\textbf{Question: Where are the torque peaks of a (110)[001] Fe--Si disc?}

I have a circular disc of Fe--3\,wt\% Si sheet, diameter $d=10$ mm and thickness $t=0.30$ mm. Its texture is (110)[001]: (110) lies in the sheet plane and [001] along the rolling direction. I treat it as a single crystal with assumed anisotropy constants $K_1=36$ kJ/m$^3$ and $K_2=5$ kJ/m$^3$. A field holds the uniform magnetisation $\mathbf M$ in the sheet plane at an angle $\theta$ from [001].

The plane contains one $\langle 001\rangle$ axis, so I expected a plain $\sin 2\theta$ torque. For $0\le\theta\le\pi/2$, where does the anisotropy torque on $\mathbf M$ vanish, and where and how large are its peaks?

\bigskip
\textbf{Answer}

The torque also contains $\sin 4\theta$ and $\sin 6\theta$. It has two peaks of opposite sign, separated by a zero at $[1\bar11]$.

\textbf{Energy in the plane.} With $\alpha_i$ the direction cosines of $\mathbf M$ to the cube axes, take the anisotropy energy density as
\begin{equation}
E=K_1(\alpha_1^2\alpha_2^2+\alpha_2^2\alpha_3^2+\alpha_3^2\alpha_1^2)+K_2\,\alpha_1^2\alpha_2^2\alpha_3^2 .
\end{equation}
The disc is circular, so its demagnetising energy does not depend on $\theta$. In the (110) plane
\begin{equation}
(\alpha_1,\alpha_2,\alpha_3)=\left(\tfrac{\sin\theta}{\sqrt2},\,-\tfrac{\sin\theta}{\sqrt2},\,\cos\theta\right),
\end{equation}
and with $x=\sin^2\theta$ the energy becomes
\begin{equation}
E=K_1\left(x-\tfrac34x^2\right)+\tfrac14K_2\,x^2(1-x).
\end{equation}

\textbf{Torque and its zeros.} The torque on $\mathbf M$ per unit volume, positive towards increasing $\theta$, is $L=-dE/d\theta$. Since $dx/d\theta=\sin2\theta$,
\begin{equation}
L=-\sin2\theta\left(1-\tfrac32\sin^2\theta\right)\left(K_1+\tfrac12K_2\sin^2\theta\right).
\end{equation}
Both constants are positive, so the last bracket cannot vanish. The zeros are therefore
\begin{itemize}
\item $\theta=0$, along [001];
\item $\sin^2\theta=2/3$, or $\theta=54.7^\circ$, along $[1\bar11]$;
\item $\theta=\pi/2$, along $[1\bar10]$.
\end{itemize}

\textbf{Harmonics.} Expanding the products gives
\begin{equation}
L=-A_2\sin2\theta-A_4\sin4\theta+A_6\sin6\theta ,
\end{equation}
\begin{align}
A_2&=\tfrac{K_1}{4}+\tfrac{K_2}{64}=9.08\ \mathrm{kJ/m^3},\\
A_4&=\tfrac{3K_1}{8}+\tfrac{K_2}{16}=13.8\ \mathrm{kJ/m^3},\\
A_6&=\tfrac{3K_2}{64}=0.234\ \mathrm{kJ/m^3}.
\end{align}

\textbf{Peaks.} Put $u=\cos2\theta$. The condition $dL/d\theta=0$ becomes
\begin{equation}
12A_6u^3-4A_4u^2-(A_2+9A_6)u+2A_4=0 .
\end{equation}
For these constants the left side is negative at $u=\pm1$ and positive at $u=0$, and its leading coefficient is positive. One root thus lies in $(-1,0)$, one in $(0,1)$ and the third above 1, where no angle corresponds to it. The two usable roots are $u=0.622$ and $u=-0.797$, so
\begin{align}
\theta_1&=25.8^\circ, & L(\theta_1)&=-20.5\ \mathrm{kJ/m^3},\\
\theta_2&=71.4^\circ, & L(\theta_2)&=8.03\ \mathrm{kJ/m^3}.
\end{align}

\textbf{Torque on the whole disc.} The volume is $V=\pi d^2t/4=23.6$ mm$^3$. Because $1\ \mathrm{J/m^3}=1\ \mathrm{N\,m/m^3}$, the peak torques $VL$ are
\begin{equation}
VL(\theta_1)=-0.482\ \mathrm{mN\,m},\qquad VL(\theta_2)=0.189\ \mathrm{mN\,m}.
\end{equation}

The first peak pulls $\mathbf M$ back to [001]; the second pulls it on to $[1\bar10]$. In this model the first is 2.55 times as large as the second.

$\theta$ runs from 0 to $\pi/2$ in the plot of the torque density $L$ and its $\sin2\theta$ term alone, with $K_1=36$ kJ/m$^3$ and $K_2=5$ kJ/m$^3$ held fixed. The full torque changes sign at $[1\bar11]$, between a deep negative peak and a smaller positive one, whereas the $\sin2\theta$ term stays negative between the end directions.

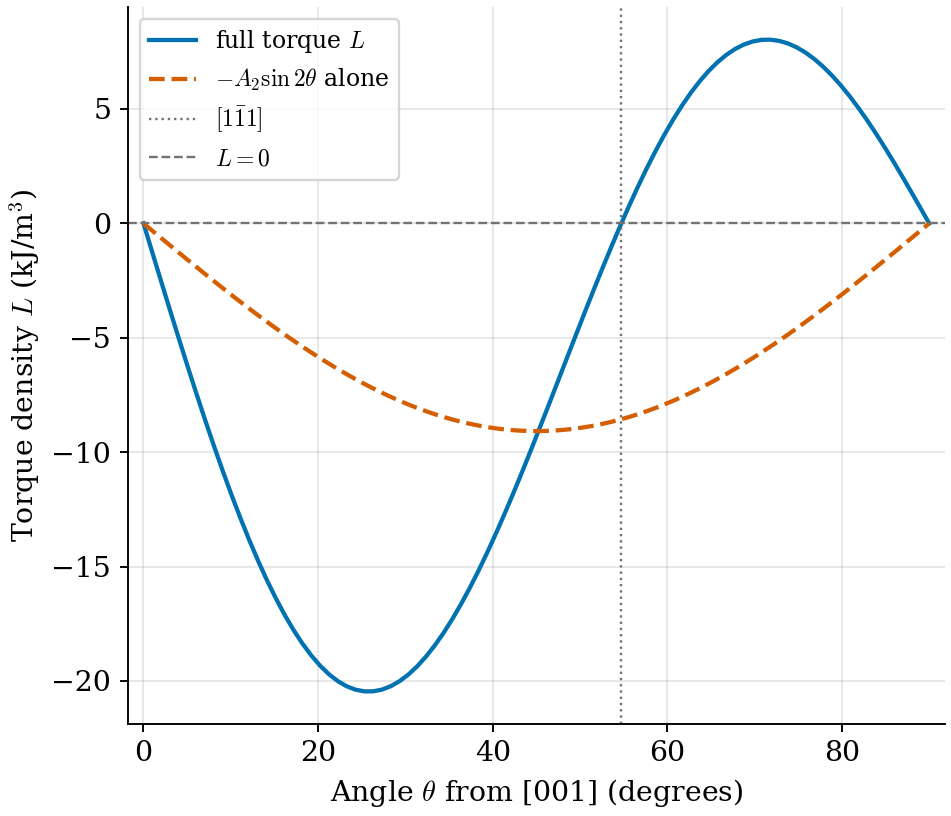

\textbf{Check by areas.} The area under each lobe of $L$ must equal the energy difference between its end directions:
\begin{align}
E_{[1\bar11]}-E_{[001]}&=\tfrac{K_1}{3}+\tfrac{K_2}{27}=12.2\ \mathrm{kJ/m^3},\\
E_{[1\bar11]}-E_{[1\bar10]}&=\tfrac{K_1}{12}+\tfrac{K_2}{27}=3.19\ \mathrm{kJ/m^3}.
\end{align}
Integrating $L$ numerically over the two lobes reproduces both values.